The figure treats an isolated, half-filled Hubbard site with repulsion $U$ at inverse temperature $\beta$. The interaction is decoupled exactly by one auxiliary field $s=\pm1$ that couples to spin. Each curve shows the size of the error when a shortcut replaces the full average over two independent fields.

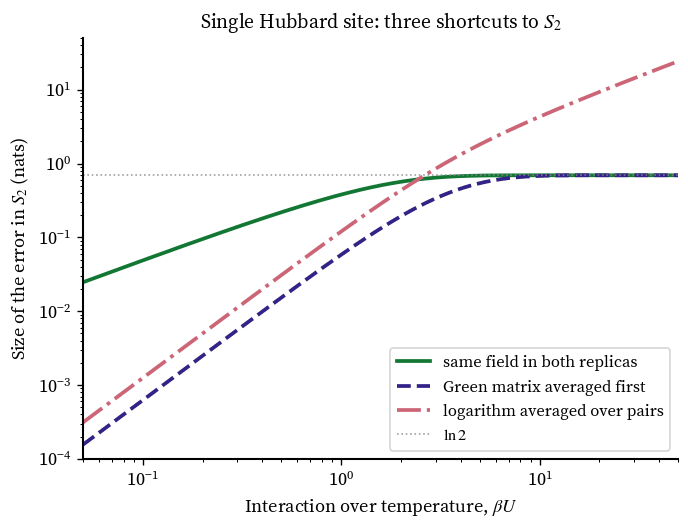

**Dashed curve: the state.** The averaged Green matrix is $\tfrac12$ for each spin, which gives $S_2=\ln4$. The dashed height is therefore how far the true entropy lies below $\ln4$. Its plateau marks the free moment.

**Solid curve: equal fields.** Pairs with $s=s'$ overlap too strongly, so this shortcut gives too little entropy. Its signed error is minus the solid height, $-g$.

**Dash-dotted curve: opposite fields.** Here $-\ln(\text{overlap})$ is averaged over all pairs, half of them equal and half opposite. This error is positive, with height $r$. Opposite pairs alone must then err by $e$, where $\tfrac12(e-g)=r$, so

$$e=2r+g .$$

**Prediction: let the field couple to charge instead of spin.** The density matrix stays the same, and both fields keep probability $\tfrac12$. The Green matrix's deviations from $\tfrac12$, however, turn from real to imaginary with unchanged size. The product of two deviations changes sign, so equal and opposite pairs exchange their overlaps.

The dashed and dash-dotted curves should not move. The solid one should become $2r+g$, which can be constructed from the drawing:

- At the left edge it hardly shifts, since $r\ll g$, but the error now has the opposite sign.
- Where the solid and dash-dotted curves cross, it rises to three times the height of the crossing.
- At the right edge it leaves the $\ln2$ line altogether and ends at about twice the dash-dotted height, growing as $\beta U$.

The shortcut would then report more than $\ln4$, the most that four site states can hold. That is possible because a single charge-field term, with its complex Green matrix, is not a physical state; only the sum over fields is.